# Hashin–Shtrikman bounds for a random cubic polycrystal: solution key

**Problem.** A wiring metal is modelled as a large body of perfectly bonded cubic grains with random orientations. Its stiffnesses are assumed: $C_{11}=$ 156 GPa, $C_{12}=$ 132 GPa, $C_{44}=$ 96 GPa. (a) Derive bounds on the effective shear modulus $G^*$ by two methods. (b) Find the order of the gap in the anisotropy and the limit reached by iterating the reference modulus. (c) Evaluate the results. (d) State what each method assumes.

## Conventions and result

Strains are small, $\varepsilon$ is the tensor strain, $\sigma$ the stress, $a{:}b=a_{ij}b_{ij}$, and $\langle\cdot\rangle$ is a volume average, equal to the ensemble average. Write

$$K=\tfrac13(C_{11}+2C_{12}),\quad G_1=\tfrac12(C_{11}-C_{12}),\quad G_2=C_{44},\quad c_1=\tfrac25,\quad c_2=\tfrac35 ,$$

with $K,G_1,G_2>0$. The Zener ratio is $A=G_2/G_1$.

In the cube axes, let $P_1$ project on traceless diagonal strains (dimension 2) and $P_2$ on off-diagonal strains (dimension 3). The grain stiffness $C$ multiplies these parts by $2G_1$ and $2G_2$, and the hydrostatic part by $C_{11}+2C_{12}$. For uniformly distributed orientations $\langle P_i\rangle$ is isotropic, so comparing traces gives $\langle P_i\rangle=c_iI$ on traceless strains.

All grains share $K$. A uniform dilatation therefore produces a uniform pressure, and the effective bulk modulus is $K$. The isotropic reference medium $C_0$ has moduli $K$ and $G_0>0$.

**Statistical premise.** Two points a distance $r$ apart lie in the same grain with probability $h(r)$, where $h(0)=1$ and $h(\infty)=0$; this event is independent of orientation. Different grains have independent orientations.

**Result.** Define

$$\zeta(G_0)=\frac{3G_0}2\,\frac{K+\frac89G_0}{K+2G_0},\qquad B(G_0)=\left[\frac{c_1}{G_1+\zeta}+\frac{c_2}{G_2+\zeta}\right]^{-1}-\zeta .$$

Then

$$\boxed{B(\min(G_1,G_2))\le G^*\le B(\max(G_1,G_2))}$$

## Derivation 1: polarisation principle in Fourier space

**Step 1: one functional for both bounds.** Let $\delta C=C-C_0$ and let $\tau$ be any traceless symmetric field. On traceless strains $\delta C$ has eigenvalues $2(G_i-G_0)$. If $G_0<\min(G_1,G_2)$, completing the square gives

$$\varepsilon{:}C\varepsilon\ \ge\ \varepsilon{:}C_0\varepsilon+2\tau{:}\varepsilon-\tau{:}\delta C^{-1}\tau .$$

If $G_0>\max(G_1,G_2)$, the inequality is reversed. Average it and take the infimum over compatible strains with traceless mean $\bar\varepsilon$. By the minimum energy theorem the left side becomes $2G^*\,\bar\varepsilon{:}\bar\varepsilon$. The right side, called $H(\tau)$, is thus a lower bound in the first case and an upper bound in the second.

**Step 2: minimise over the strain fluctuation.** For a Fourier mode with unit wavevector $n$, the strain is the symmetric part of $n\otimes a$ up to a phase. With $t=\tau' n$, where $\tau'=\tau-\bar\tau$, the mode contributes

$$(K+\tfrac43G_0)|a_n|^2+G_0|a_\perp|^2+2\,\mathrm{Re}(t^*\!\cdot a),$$

whose minimum is $-|t_n|^2/(K+\frac43G_0)-|t_\perp|^2/G_0$.

Let $\tau$ depend on the local orientation alone. By the statistical premise its correlation is $h(r)\langle\tau'\otimes\tau'\rangle$, so the spectral weight is independent of the direction of $n$ and sums to $h(0)=1$. For traceless $\tau'$, the direction averages of $|\tau'n|^2$ and $(n\cdot\tau'n)^2$ are $\frac13\tau'{:}\tau'$ and $\frac2{15}\tau'{:}\tau'$. The total minimum is $-\beta\langle\tau'{:}\tau'\rangle$, with

$$\beta=\frac{2}{15(K+\frac43G_0)}+\frac{1}{5G_0}=\frac{K+2G_0}{5G_0(K+\frac43G_0)}=\frac1{2(G_0+\zeta)} .$$

**Step 3: choose the polarisation.** Put $\tau=(t_1P_1+t_2P_2)\bar\varepsilon$ and $\bar t=c_1t_1+c_2t_2$. Then

$$\frac{H}{\bar\varepsilon{:}\bar\varepsilon}=2G_0+2\bar t-\beta\Big(\sum_ic_it_i^2-\bar t^{\,2}\Big)-\sum_i\frac{c_it_i^2}{2(G_i-G_0)} .$$

Stationarity requires

$$t_i\left[\beta+\frac1{2(G_i-G_0)}\right]=1+\beta\bar t .$$

Let $s=G_0+\zeta$ and $y=\sum_ic_i/(G_i+\zeta)$. Since $\beta=1/(2s)$,

$$t_i=(2s+\bar t)\left(1-\frac{s}{G_i+\zeta}\right).$$

Averaging gives $\bar t=(2s+\bar t)(1-sy)$, hence $\bar t=2(1/y-s)$. At a stationary point the quadratic terms cancel half of the linear term, so

$$\frac{H}{\bar\varepsilon{:}\bar\varepsilon}=2G_0+\bar t=2\left(\frac1y-\zeta\right)=2B(G_0).$$

Every admissible $\tau$ gives a bound, so this one does. Letting $G_0$ tend to $\min(G_1,G_2)$ from below and to $\max(G_1,G_2)$ from above proves the result, because $B$ is continuous.

## Derivation 2: classical trial fields and a sphere in real space

**Step 1: strain of a polarised ball.** Give a ball of radius $a$ in the infinite reference medium a uniform traceless polarisation $\tau$, so that $\sigma=C_0\varepsilon+\tau$ inside it. Kelvin's point-force solution is

$$g_{ij}=\frac1{8\pi G_0}\left[\frac{2\delta_{ij}}r-\kappa\,\partial_i\partial_jr\right],\qquad \kappa=\frac{K+\frac13G_0}{K+\frac43G_0}.$$

The integrals of $1/|x-y|$ and $|x-y|$ over the ball are, at an interior point $x$ with $|x|=r$,

$$\Phi=2\pi\left(a^2-\frac{r^2}3\right),\qquad \Psi=\pi\left(a^4+\frac{2a^2r^2}3-\frac{r^4}{15}\right).$$

The body force is the divergence of the polarisation. The interior displacement is therefore

$$u_i=\frac{\tau_{jk}\partial_k}{8\pi G_0}\left[2\delta_{ij}\Phi-\kappa\,\partial_i\partial_j\Psi\right]=-\frac{5-2\kappa}{15G_0}(\tau x)_i .$$

Inserting $\kappa$ gives the uniform strain $-\beta\tau$ with $\beta=1/[2(G_0+\zeta)]$, independent of $a$.

**Step 2: mean strain at a given orientation.** Fill the reference medium with a polarisation $\tau_\Omega$ that depends on the local orientation $\Omega$. This produces a compatible strain $\tilde\varepsilon$ with mean $\bar\varepsilon$ and an equilibrated stress $\tilde\sigma=C_0\tilde\varepsilon+\tau$.

Given orientation $\Omega$ at one point, the mean polarisation at distance $r$ is $\bar\tau+h(r)(\tau_\Omega-\bar\tau)$. Since $h(r)=-\int_r^\infty h'(a)\,da$, the second term is a superposition of uniformly polarised balls centred on that point, with total weight $h(0)=1$. The mean strain at orientation $\Omega$ is then

$$\varepsilon_\Omega=\bar\varepsilon-\beta(\tau_\Omega-\bar\tau).$$

**Step 3: fix the polarisation.** Require $\tau_\Omega=(C_\Omega-C_0)\varepsilon_\Omega$, and put $\varepsilon_\Omega=(p_1P_1+p_2P_2)\bar\varepsilon$. The previous equation makes $p_i[1+2\beta(G_i-G_0)]$ the same for $i=1,2$, so $p_i\propto1/(G_i+\zeta)$. The mean-strain condition $c_1p_1+c_2p_2=1$ gives $p_i=1/[y(G_i+\zeta)]$, with $y=\sum_ic_i/(G_i+\zeta)$. The mean stress at orientation $\Omega$ is $\sigma_\Omega=C_\Omega\varepsilon_\Omega$, hence

$$\bar\sigma=2\sum_ic_iG_ip_i\,\bar\varepsilon=2\left(\frac1y-\zeta\right)\bar\varepsilon=2B(G_0)\,\bar\varepsilon .$$

**Step 4: upper bound.** Take $G_0=\max(G_1,G_2)$, so $C-C_0\le0$. Use $\tilde\varepsilon$ as trial strain in the minimum potential energy theorem. Jensen's inequality at each orientation gives

$$\langle\tilde\varepsilon{:}(C-C_0)\tilde\varepsilon\rangle\le\langle\varepsilon_\Omega{:}(C_\Omega-C_0)\varepsilon_\Omega\rangle=\langle\tau{:}\tilde\varepsilon\rangle .$$

With Hill's lemma $\langle\tilde\sigma{:}\tilde\varepsilon\rangle=\bar\sigma{:}\bar\varepsilon$,

$$2G^*\bar\varepsilon{:}\bar\varepsilon\le\langle\tilde\varepsilon{:}C\tilde\varepsilon\rangle\le\langle\tilde\sigma{:}\tilde\varepsilon\rangle=2B(G_0)\,\bar\varepsilon{:}\bar\varepsilon .$$

**Step 5: lower bound.** Take $G_0=\min(G_1,G_2)$, so $C^{-1}-C_0^{-1}\le0$. Use $\tilde\sigma$ as trial stress in the minimum complementary energy theorem. From $\sigma_\Omega=C_\Omega\varepsilon_\Omega=C_0\varepsilon_\Omega+\tau_\Omega$ follows $(C_\Omega^{-1}-C_0^{-1})\sigma_\Omega=-C_0^{-1}\tau_\Omega$. Jensen's inequality then gives

$$\frac{\bar\sigma{:}\bar\sigma}{2G^*}\le\langle\tilde\sigma{:}C^{-1}\tilde\sigma\rangle\le\langle\tilde\sigma{:}C_0^{-1}(\tilde\sigma-\tau)\rangle=\langle\tilde\sigma{:}\tilde\varepsilon\rangle=\frac{\bar\sigma{:}\bar\sigma}{2B(G_0)} ,$$

so $G^*\ge B(G_0)$. This completes the second proof.

## Gap and iteration

**Gap.** Combining the fractions in $B$ gives

$$B=\frac{2G_1+3G_2}5-\frac{6}{25}\,\frac{(G_2-G_1)^2}{\frac15(3G_1+2G_2)+\zeta} .$$

The terms of zeroth and first order in $D=|G_2-G_1|$ are free of $\zeta$. The two values of $\zeta$ differ by a term of order $D$, so as $D\to0$ about a common modulus $G$

$$B_{\max}-B_{\min}=\frac6{25}\,\frac{\zeta'(G)}{[G+\zeta(G)]^2}\,D^3+O(D^4),\qquad \zeta'(G)=\frac32\,\frac{K^2+\frac{16}9G(K+G)}{(K+2G)^2}>0 .$$

The gap is of third order in the anisotropy.

**Iteration.** The formula for $B$ shows that it does not decrease with $\zeta$, and $\zeta$ increases with $G_0$. Moreover $B+\zeta$ is a weighted harmonic mean of $G_1+\zeta$ and $G_2+\zeta$, so $B$ lies between $G_1$ and $G_2$. Repeating $G_0\to B(G_0)$ therefore gives a non-decreasing sequence from the minimum and a non-increasing one from the maximum. Both converge to positive solutions of $G=B(G)$, which is

$$8G^3+9(K+\tfrac49G_1)G^2-3G_2(K+4G_1)G-6KG_1G_2=0 .$$

The coefficients change sign once, so by Descartes' rule there is one positive root, the self-consistent value $G_{\rm SC}$.

The first iterates bound $G^*$. The later ones enclose $G_{\rm SC}$; the proofs above do not make them bounds on $G^*$, because $C-C_0$ is indefinite once $G_0$ lies strictly between $G_1$ and $G_2$.

## Evaluation

The assumed stiffnesses give $K=$ 140 GPa, $G_1=$ 12.0 GPa, $G_2=$ 96.0 GPa and $A=$ 8.00. Since $G_1<G_2$, the lower sequence starts at $G_1$ and the upper one at $G_2$.

| Iterate | From $G_1$ (GPa) | From $G_2$ (GPa) |
|---|---|---|
| First: bounds on $G^*$ | 35.1 | 50.6 |
| Second | 43.3 | 46.1 |
| Third | 44.9 | 45.4 |

The root is $G_{\rm SC}=$ 45.2 GPa. The limits $\zeta\to0$ and $\zeta\to\infty$ of $B$ are the Reuss value, 25.3 GPa, and the Voigt value, 62.4 GPa. The gap between the bounds on $G^*$ is 15.4 GPa, less than half the Voigt–Reuss gap of 37.1 GPa.

The plot below shows the bounds on $G^*$, the self-consistent value and the Voigt and Reuss values against $C_{44}$, with $C_{11}=$ 156 GPa and $C_{12}=$ 132 GPa held fixed. All five curves start from the isotropic grain, $C_{44}=G_1$, at the left edge and reach the values evaluated above at the right edge. In between, the two bounds enclose $G_{\rm SC}$ and separate more slowly than the Voigt and Reuss values.

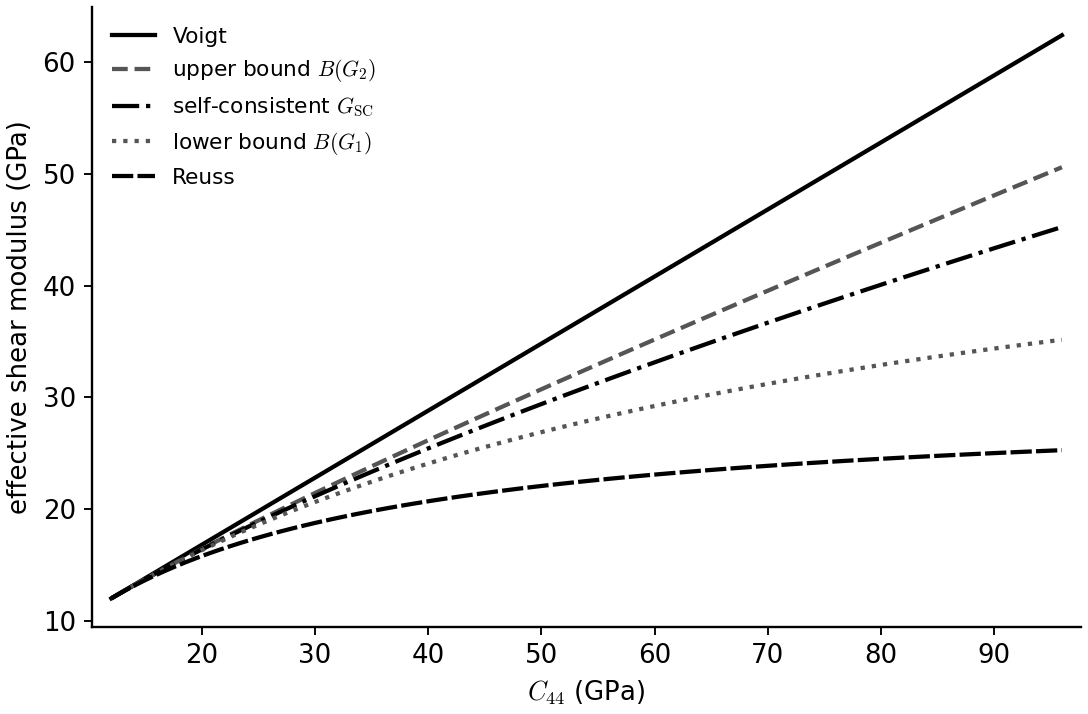

## What each route assumes

**Both routes** assume linear elasticity, perfect bonding, positive grain moduli, uniformly random orientations, a body large enough for volume and ensemble averages to agree, and the statistical premise on $h(r)$.

**Derivation 1** uses the minimum energy theorem and a Fourier representation of the fluctuations. It inverts $\delta C$ on traceless strains, so it needs $G_0$ strictly outside the interval between $G_1$ and $G_2$ and reaches the end points by continuity.

**Derivation 2** uses both classical minimum theorems, Hill's lemma and Kelvin's solution. It takes $h$ to be differentiable for the decomposition into balls. It does not invert $C-C_0$, so $G_0$ may equal the smaller or larger grain modulus from the start.